# Worked problem: finite-temperature free energy of a polaron (Osaka bound)

## Problem

A conduction electron moves in a model polar oxide of the gate-dielectric kind. The oxide is treated as an infinite, isotropic continuum with one dispersionless longitudinal optical (LO) phonon branch and a parabolic conduction band. The electron couples to the phonons by the Fröhlich interaction.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Temperature | $T$ | 300 K | given |
| LO phonon energy | $\hbar\omega$ | 50 meV | assumed |
| High-frequency relative permittivity | $\varepsilon_\infty$ | 4 | assumed |
| Static relative permittivity | $\varepsilon_s$ | 20 | assumed |
| Band mass over free-electron mass | $m/m_e$ | 1 | assumed |

1. Derive an upper bound on the electron's free energy from a trial system in which a spring ties the electron to a second particle.
2. Evaluate the bound for the trial pairs $(v,w)=(4,2),(5,2),(5,3),(5,4),(6,4)$, defined below, and take the lowest.
3. State how far this lies below the bound without a second particle.

## Conventions

Lengths are in units of $\ell=\sqrt{\hbar/(m\omega)}$, masses in $m$, energies in $\hbar\omega$, and imaginary time in $1/\omega$. Hence $\hbar=m=\omega=1$ in the derivation, and

$$\beta=\frac{\hbar\omega}{k_BT},\qquad
\alpha=\frac{e^2}{4\pi\varepsilon_0}\left(\frac1{\varepsilon_\infty}-\frac1{\varepsilon_s}\right)\frac{1}{\sqrt2\,\ell\,\hbar\omega}.$$

The free energy of the uncoupled phonons is subtracted, and spin is left out. The electron sits in a large box of volume $V$. We define $F$ as its free energy plus $k_BT\ln(V/\ell^3)$, which removes the dependence on the box.

## Solution, part 1: the bound

### Removing the phonons

The coupling is $\sum_k (V_k a_k e^{i\mathbf k\cdot\mathbf r}+\text{h.c.})$ with $|V_k|^2=2\sqrt2\,\pi\alpha/(Vk^2)$. For a fixed electron path $\mathbf r(\tau)$ it is linear in the phonon operators, so the thermal average over phonons is the exponential of half the double time integral of the pair correlation. With $\bar n=1/(e^\beta-1)$ and $u=|\tau-\sigma|$, the correlation has the time factor

$$g(u)=(\bar n+1)e^{-u}+\bar n e^{u}=\frac{\cosh(\beta/2-u)}{\sinh(\beta/2)}.$$

The sum over $\mathbf k$ gives a Coulomb form. The electron paths, closed over the time $\beta$, therefore carry the weight $e^{-S_K+\Phi}$, where $S_K=\frac12\int_0^\beta\dot{\mathbf r}^2d\tau$ and

$$\Phi=\frac{\alpha}{2\sqrt2}\int_0^\beta\!\!\int_0^\beta \frac{g(|\tau-\sigma|)}{|\mathbf r(\tau)-\mathbf r(\sigma)|}\,d\tau\,d\sigma .$$

### The trial system

Tie the electron to a particle of mass $M$ by a spring of constant $\kappa$. Define

$$w^2=\frac{\kappa}{M},\qquad v^2=\kappa\left(1+\frac1M\right),$$

so that $\kappa=v^2-w^2$ and $1+M=v^2/w^2$. Here $w$ is the frequency of the second particle when the electron is held fixed, and $v$ is that of the relative motion.

Integrating out the second particle leaves its fixed-electron partition function times $e^{-\Phi_0}$, with

$$\Phi_0=\frac{\kappa w}{8}\int_0^\beta\!\!\int_0^\beta|\mathbf r(\tau)-\mathbf r(\sigma)|^2\,\frac{\cosh[w(\beta/2-|\tau-\sigma|)]}{\sinh(w\beta/2)}\,d\tau\,d\sigma .$$

Let $Z_0$ be the path integral with weight $e^{-S_K-\Phi_0}$, and $\langle\cdot\rangle_0$ the average with that weight. The weight is positive and the exponential is convex, so Jensen's inequality gives

$$Z=Z_0\langle e^{\Phi+\Phi_0}\rangle_0\ \ge\ Z_0\,e^{\langle\Phi\rangle_0+\langle\Phi_0\rangle_0}.$$

Taking $-\frac1\beta\ln$ of both sides, with the box factor removed from $Z_0$, yields

$$F\le-(A+B+C),\quad A=\frac{\ln Z_0}{\beta},\quad B=\frac{\langle\Phi\rangle_0}{\beta},\quad C=\frac{\langle\Phi_0\rangle_0}{\beta}.$$

### Term A

The pair has a free centre of mass $1+M$ and a three-dimensional oscillator of frequency $v$. Dividing by the partition function of the second particle at fixed electron position gives, per unit volume,

$$Z_0=\left(\frac{1+M}{2\pi\beta}\right)^{3/2}\left[\frac{\sinh(w\beta/2)}{\sinh(v\beta/2)}\right]^3,$$

$$A=\frac3\beta\left[\ln\frac vw-\frac12\ln(2\pi\beta)-\ln\frac{\sinh(v\beta/2)}{\sinh(w\beta/2)}\right].$$

### Term C

At fixed $w$, $\Phi_0$ is proportional to $\kappa=v^2-w^2$. Therefore

$$\langle\Phi_0\rangle_0=-\kappa\frac{\partial\ln Z_0}{\partial\kappa}=-\frac{v^2-w^2}{2v}\frac{\partial\ln Z_0}{\partial v},$$

and inserting $\ln Z_0$ gives

$$C=\frac34\,\frac{v^2-w^2}{v}\left[\coth\frac{v\beta}2-\frac2{v\beta}\right].$$

### Term B

Let $D(x)$ be the mean square displacement of one Cartesian component between two times a distance $x$ apart. The trial weight is Gaussian, so

$$\left\langle\frac1{|\mathbf r(\tau)-\mathbf r(\sigma)|}\right\rangle_0=\frac2\pi\int_0^\infty e^{-k^2D/2}\,dk=\sqrt{\frac{2}{\pi D}} .$$

The electron coordinate is the centre of mass plus $M/(1+M)$ times the relative coordinate. The free closed path of the centre of mass contributes $x(1-x/\beta)/(1+M)$. The oscillator has reduced mass $M/(1+M)$ and contributes $\frac{M}{1+M}\frac{Y}{v}$, where

$$Y(x)=\frac{\cosh(v\beta/2)-\cosh[v(\beta/2-x)]}{\sinh(v\beta/2)}=\frac{2\sinh(vx/2)\,\sinh[v(\beta-x)/2]}{\sinh(v\beta/2)}.$$

With the masses expressed through $v$ and $w$,

$$D(x)=\frac1{v^2}\left[w^2x\left(1-\frac x\beta\right)+\frac{v^2-w^2}{v}\,Y(x)\right].$$

Both $g$ and $D$ are symmetric about $x=\beta/2$. The double time integral thus equals $2\beta$ times an integral from 0 to $\beta/2$:

$$B=\frac{\alpha v}{\sqrt\pi}\int_0^{\beta/2}\frac{\cosh(\beta/2-x)}{\sinh(\beta/2)}\left[w^2x\left(1-\frac x\beta\right)+\frac{v^2-w^2}{v}Y(x)\right]^{-1/2}dx .$$

This completes the Osaka bound. It holds for every pair $v>w>0$.

### A form suited to numerical work

The integrand of $B$ diverges as $x^{-1/2}$ at the lower end. Substituting $x=\frac\beta2(1-\cos\theta)$ turns $x(1-x/\beta)$ into $\frac\beta4\sin^2\theta$ and removes the divergence. With the product form of $Y$,

$$B=\alpha\sqrt{\frac\beta\pi}\int_0^{\pi/2}\frac{\cosh(\frac\beta2\cos\theta)}{\sinh(\beta/2)}\,\frac{d\theta}{\sqrt{\Lambda(\theta)}},$$

$$\Lambda(\theta)=\frac{w^2}{v^2}+\frac{v^2-w^2}{v^3}\,\frac{8}{\beta\sin^2\theta}\,\frac{\sinh(\frac{v\beta}2\sin^2\frac\theta2)\,\sinh(\frac{v\beta}2\cos^2\frac\theta2)}{\sinh(v\beta/2)} .$$

### The bound without a second particle

As $v\to w$ the second mass vanishes, $C\to0$ and $\Lambda\to1$. The remaining integral is $\frac\pi2 I_0(\beta/2)$, with $I_0$ the modified Bessel function. The free electron has $F_{\rm free}=\frac{3}{2\beta}\ln(2\pi\beta)$, so the shift $\Delta F=F-F_{\rm free}$ obeys

$$\Delta F\le-\frac\alpha2\sqrt{\pi\beta}\,\frac{I_0(\beta/2)}{\sinh(\beta/2)} .$$

## Solution, part 2: numbers

**Scales.** The data give

- $\ell$ = 1.23 nm,
- $k_BT$ = 25.9 meV,
- $\beta$ = 1.934 (meV divided by meV, hence a pure number),
- $\alpha$ = 3.299 (also a pure number).

**One pair in full.** For $v=5$, $w=3$ the second particle has mass $M=16/9$ in units of $m$. The relative motion has the quantum $5\hbar\omega$ = 250 meV. The three terms, in units of $\hbar\omega$ and then as energies, are

| Term | In $\hbar\omega$ | In meV |
|---|---|---|
| $A$ | −4.1492 | −207.46 |
| $B$ | 5.0822 | 254.11 |
| $C$ | 1.9039 | 95.197 |

Their negative sum gives $F\le$ −141.85 meV. The free electron has $F_{\rm free}$ = 96.849 meV in the same convention. Subtraction gives $\Delta F\le$ −238.69 meV.

**All pairs.** The same steps give these bounds on $\Delta F$:

| $v$ | $w$ | Bound in $\hbar\omega$ | Bound in meV |
|---|---|---|---|
| 4 | 2 | −4.7705 | −238.53 |
| 5 | 2 | −4.7346 | −236.73 |
| 5 | 3 | −4.7739 | −238.69 |
| 5 | 4 | −4.7102 | −235.51 |
| 6 | 4 | −4.7725 | −238.62 |

The pair $(5,3)$ gives the lowest value of the five. Each entry is an upper bound, so the lowest is the strongest statement in the table.

## Solution, part 3: gain from the second particle

Without a second particle the Bessel-function formula gives $\Delta F\le$ −225.51 meV. The pair $(5,3)$ lowers this bound by 13.2 meV.

The upper bound on $\Delta F$ is plotted against $v-w$ for $w=2$, $3$ and $4$, with the temperature fixed at 300 K, $\hbar\omega$ at 50 meV and $\alpha$ at 3.299. Each curve starts at the bound without a second particle, where $v=w$, and passes through a minimum below it. At $v-w=2$, which includes the pair $(5,3)$, the three curves lie close together.

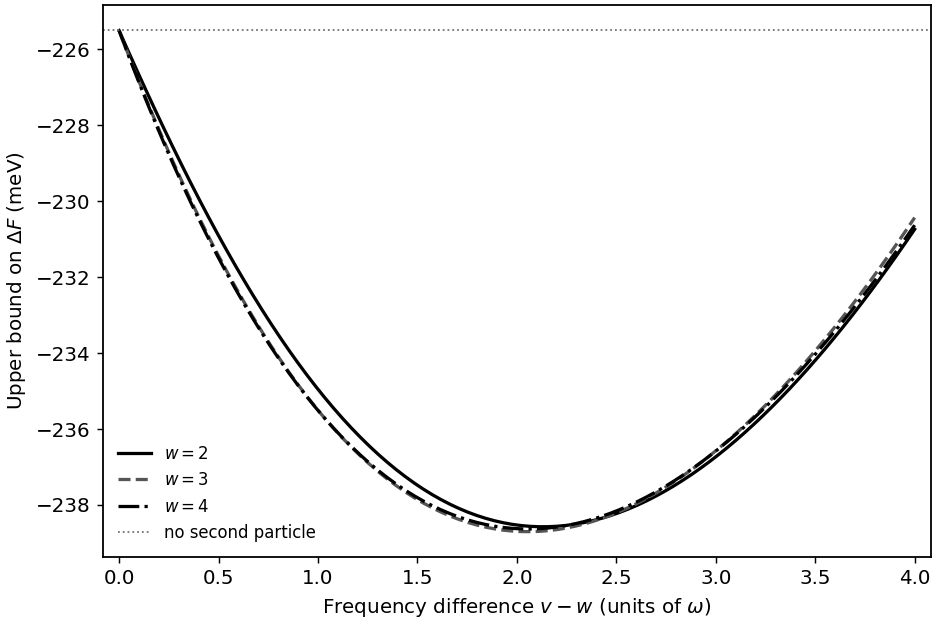

**Answer.** For the model oxide at 300 K, the coupling to LO phonons shifts the electron's free energy by

$\Delta F\le$ −238.7 meV.

## Check: the low-temperature limit

For $\beta\to\infty$ at fixed $v$ and $w$, the logarithm of the ratio of hyperbolic sines in $A$ tends to $(v-w)\beta/2$, and the bracket in $C$ tends to 1. Thus

$$-(A+C)\to\frac32(v-w)-\frac34\,\frac{v^2-w^2}{v}=\frac{3(v-w)^2}{4v}.$$

In $B$ the phonon factor becomes $e^{-x}$ and $Y$ becomes $1-e^{-vx}$. The result is Feynman's upper bound on the ground-state energy:

$$E\le\frac{3(v-w)^2}{4v}-\frac{\alpha v}{\sqrt\pi}\int_0^\infty\frac{e^{-x}\,dx}{\sqrt{w^2x+\frac{v^2-w^2}{v}(1-e^{-vx})}} .$$